Why is the bit error of a flash threshold fingerprint an arctangent?

I want to make a fingerprint of a flash array by taking cells in pairs and recording, for each pair, which cell has the higher threshold voltage. The threshold difference has a Gaussian spread σp over the pairs. Later I cool the array and read it again, and this reading carries noise of standard deviation σn, partly from random telegraph traps.

I expected the bit error to be a Gaussian tail in σp/σn, but the mean bit error is supposed to be (1/π) arctan(σn/σp). How is this derived, and from which premises? And what do I insert for σn when the noise comes from traps that jump between two states?

Answer

The Gaussian tail is the error probability of one pair with a given threshold difference. The arctangent is the average of that tail over all pairs, including those whose thresholds nearly coincide.

1. Premises and conventions

(a) At enrolment the difference D = V₁ − V₂ of the two threshold voltages is read without noise. The stored bit is 1 if D > 0 and 0 if D < 0.

(b) Over the population of pairs, D is Gaussian with mean zero and standard deviation σp > 0.

(c) The later reading gives D′ = D + N. The noise N is Gaussian with mean zero and standard deviation σn > 0, and is independent of D. The new bit is decided by comparing D′ with zero.

(d) The mean bit error P is the probability that D and D′ have opposite signs, taken over both the pairs and the noise. The ties D = 0 and D′ = 0 have probability zero.

Both σp and σn refer to the difference of two cells. If the two thresholds are independent Gaussians with the same mean and the same standard deviation s, their variances add and σp = √2 s.

I write

φ(z) = exp(−z²/2)/√(2π)

for the standard Gaussian density, and

Q(z) = ∫ φ(t) dt (t from z to ∞) = ½ erfc(z/√2)

for its upper tail. The noise ratio is r = σn/σp.

2. The error of one pair

Take a pair enrolled with D = d > 0. Its bit flips if N < −d. Because N is independent of D, fixing D leaves the distribution of N unchanged, and by the symmetry of the Gaussian this event has probability Q(d/σn). For d < 0 the bit flips if N > |d|, which has probability Q(|d|/σn). In both cases

p(d) = Q(|d|/σn).  (1)

This is the tail you expected. It tends to ½ as d approaches zero, however small σn is.

Now average (1) over the Gaussian distribution of d. The two signs of d contribute equally, so with x = d/σp,

P(r) = 2 ∫ φ(x) Q(x/r) dx (x from 0 to ∞).  (2)

3. The average as an angle

Define the scaled variables x = D/σp and y = N/σn. By (b) and (c) they are independent standard Gaussians, so their joint density is the product

φ(x) φ(y) = exp[−(x² + y²)/2]/(2π).

Since D = σp x and D′ = σp (x + r y), with σp positive, an error occurs when

x (x + r y) < 0.  (3)

Introduce polar coordinates, x = ρ cos θ and y = ρ sin θ, with θ running from −π/2 to 3π/2. The area element is ρ dρ dθ, and the probability element becomes

[ρ exp(−ρ²/2) dρ] × [dθ/(2π)].

The first factor integrates to 1 over ρ from 0 to ∞. The angle θ is therefore uniformly distributed: a wedge with its tip at the origin has a probability equal to its opening angle divided by 2π.

Next define α = arctan r, which lies between 0 and π/2. Then cos α = 1/√(1 + r²) and sin α = r/√(1 + r²), and the addition theorem for the cosine gives

x + r y = ρ (cos θ + r sin θ) = ρ √(1 + r²) cos(θ − α).

Dividing (3) by the positive factor ρ² √(1 + r²) leaves a condition on the angle alone:

cos θ cos(θ − α) < 0.

The first cosine is positive for −π/2 < θ < π/2. The second is positive on the same interval shifted by α. Their signs thus differ on two wedges:

−π/2 < θ < −π/2 + α, where the bit is enrolled as 1 and reread as 0;

π/2 < θ < π/2 + α, where the bit is enrolled as 0 and reread as 1.

Each wedge has opening angle α and probability α/(2π). They do not overlap, so their probabilities add:

P = (1/π) arctan(σn/σp).  (4)

This holds for every positive σn and σp under premises (a) to (d). No expansion in r was made.

4. The same result from the integral

Substituting x = r u in (2) gives

P(r) = 2r ∫ φ(r u) Q(u) du (u from 0 to ∞).  (5)

Here u = |d|/σn measures the enrolled difference in units of the noise. Integration by parts shows that the integral of Q(u) from 0 to ∞ equals that of u φ(u), which is 1/√(2π). Since φ(r u) ≤ 1/√(2π), equation (5) gives 0 ≤ P ≤ r/π. Hence P tends to zero with r.

Now differentiate (2) with respect to r. From Q′ = −φ,

∂Q(x/r)/∂r = (x/r²) φ(x/r).

On any closed interval of positive r, the differentiated integrand is bounded by a constant times the integrable function x φ(x), so the derivative may be taken under the integral sign:

dP/dr = [1/(π r²)] ∫ x exp[−x² (1 + 1/r²)/2] dx (x from 0 to ∞).

The integral equals 1/(1 + 1/r²), and so

dP/dr = 1/[π (1 + r²)].  (6)

Integrating from r = 0, where P vanishes, reproduces (4).

5. Consequences

By (6), P rises steadily with r. It equals ¼ at σn = σp and tends to ½ as r → ∞. Integrating the inequalities 1 − r² ≤ 1/(1 + r²) ≤ 1 gives

r/π − r³/(3π) ≤ P ≤ r/π.  (7)

For weak noise the error is thus linear in σn. Equation (5) shows why: the factor Q(u) confines the errors to pairs within a few σn of a tie, and the fraction of such pairs is proportional to r when r is small.

How far is the mean error from a Gaussian tail in σp/σn? The plot compares (4) and its linear bound r/π with the tail Q(1/r), which by (1) is the error of a single pair with |d| = σp. For weak noise the mean follows the straight line while the tail is practically zero: at r = 1/5 the mean error is 0.0628, but the tail is only 2.9 × 10⁻⁷.

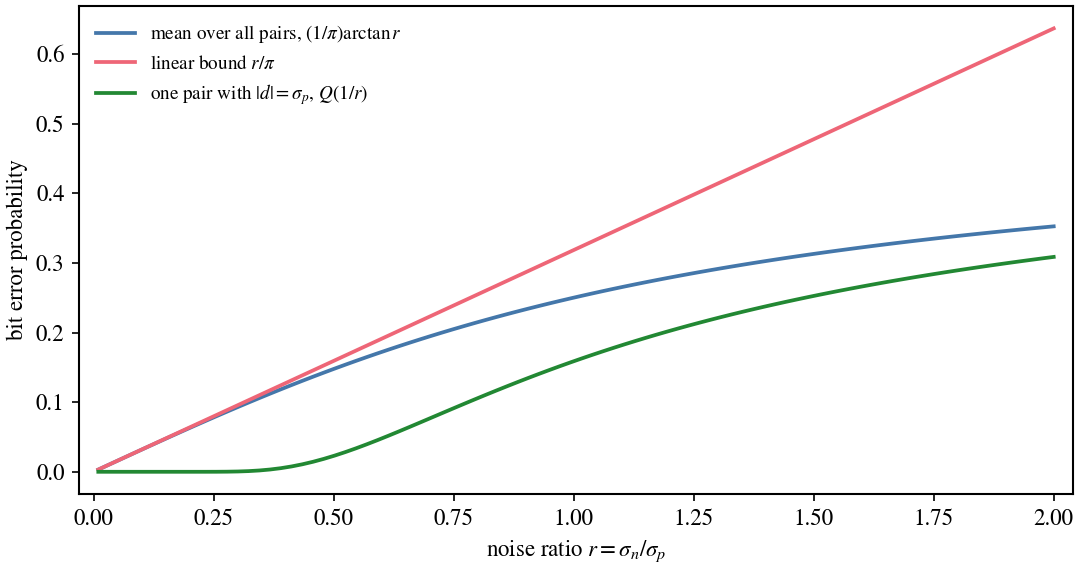

Expectation values add, so a fingerprint of L bits has on average L P wrong bits. Inverting (4), a target P ≤ P₀, with 0 < P₀ < ½, is met if and only if

σn ≤ σp tan(π P₀).  (8)

6. Telegraph noise in a cold reread

Take the following model of the reread at temperature T. Cooling shifts both thresholds by a common amount, which cancels in the difference. It also leaves a mismatch G between the two shifts. This mismatch is fixed for a given pair and is Gaussian over the pairs, with mean zero and standard deviation σg.

Each cell has M two-state traps, and a filled trap raises that cell's threshold by a step a. Each trap has a nondegenerate level lying ΔE above the channel's Fermi level at the read bias, and is in equilibrium with the channel. It is then filled with the Fermi–Dirac probability

f = 1/[1 + exp(ΔE/(kB T))],

where kB is Boltzmann's constant. One reading samples each trap in one state. The trap states, G and D are taken to be mutually independent.

If K₁ and K₂ count the filled traps in the two cells,

N = G + a (K₁ − K₂).

The occupation of one trap is 0 or 1, so its mean and its mean square are both f, and its variance is f(1 − f). The means of K₁ and K₂ cancel in N, while the variances of all 2M traps add. With σt denoting the telegraph part,

σt² = 2 M a² f(1 − f),  σn² = σg² + σt².  (9)

The Gaussian approximation consists in replacing N by a Gaussian of this variance, so that (4) applies.

Within the model, the effect of that replacement can be calculated by averaging in the opposite order. Fix N = n. For n > 0 the bit flips if −n < D < 0, and for n < 0 it flips if 0 < D < |n|. By (b), either event has probability ½ erf(|n|/(√2 σp)). For noise of any density g(n), independent of D, the mean error is therefore

P[g] = ½ ∫ g(n) erf(|n|/(√2 σp)) dn (n from −∞ to ∞).  (10)

Each count K is binomial, taking the value k with probability b(k) = C(M, k) fᵏ (1 − f)ᴹ⁻ᵏ, where C(M, k) is the binomial coefficient. For given counts k and l, N is a Gaussian of width σg centred on a(k − l). Summing over the counts,

g(n) = Σ b(k) b(l) φ([n − a(k − l)]/σg)/σg,  (11)

with k and l each running from 0 to M.

7. Numerical illustration

Let a fingerprint of L = 1024 bits be reread at T = 77 K. The cell parameters are all assumed, and the results belong to this model array:

threshold spread of one cell: s = 100 mV
cooling mismatch of a pair: σg = 5 mV
traps per cell: M = 4
threshold step per trap: a = 10 mV
trap level above the Fermi level: ΔE = 5 meV

The enrolled spread is σp = 141 mV and the trap occupancy is f = 0.320. Equation (9) gives σt = 13.2 mV and σn = 14.1 mV, so r = 0.0998. By (4),

P = 0.03165,

or on average 32.4 wrong bits in the fingerprint. The linear upper bound in (7) is 0.03176.

Keeping the discrete trap states, and integrating (10) numerically with the density (11), gives 0.03181. For these parameters that is 0.51 percent above the arctangent value.

In the Gaussian approximation, the pairs with |d| < 2σn make up a fraction erf(√2 r) of the population, or 15.8 percent. Cutting off the integral (5) at u = 2 shows that they carry 97.9 percent of the errors.

Finally, suppose that m readings of the difference are averaged before its sign is taken, with independent trap states in each reading. The telegraph variance falls to σt²/m, while G is the same in every reading, so σn² = σg² + σt²/m. For m = 16, equation (4) gives P = 0.0135. As m grows, P decreases towards (1/π) arctan(σg/σp) = 0.0112. By (8), a target of P₀ = 0.01 requires σn ≤ 4.44 mV. This is less than the assumed cooling mismatch, so in this model array no number of averaged cold readings reaches that target.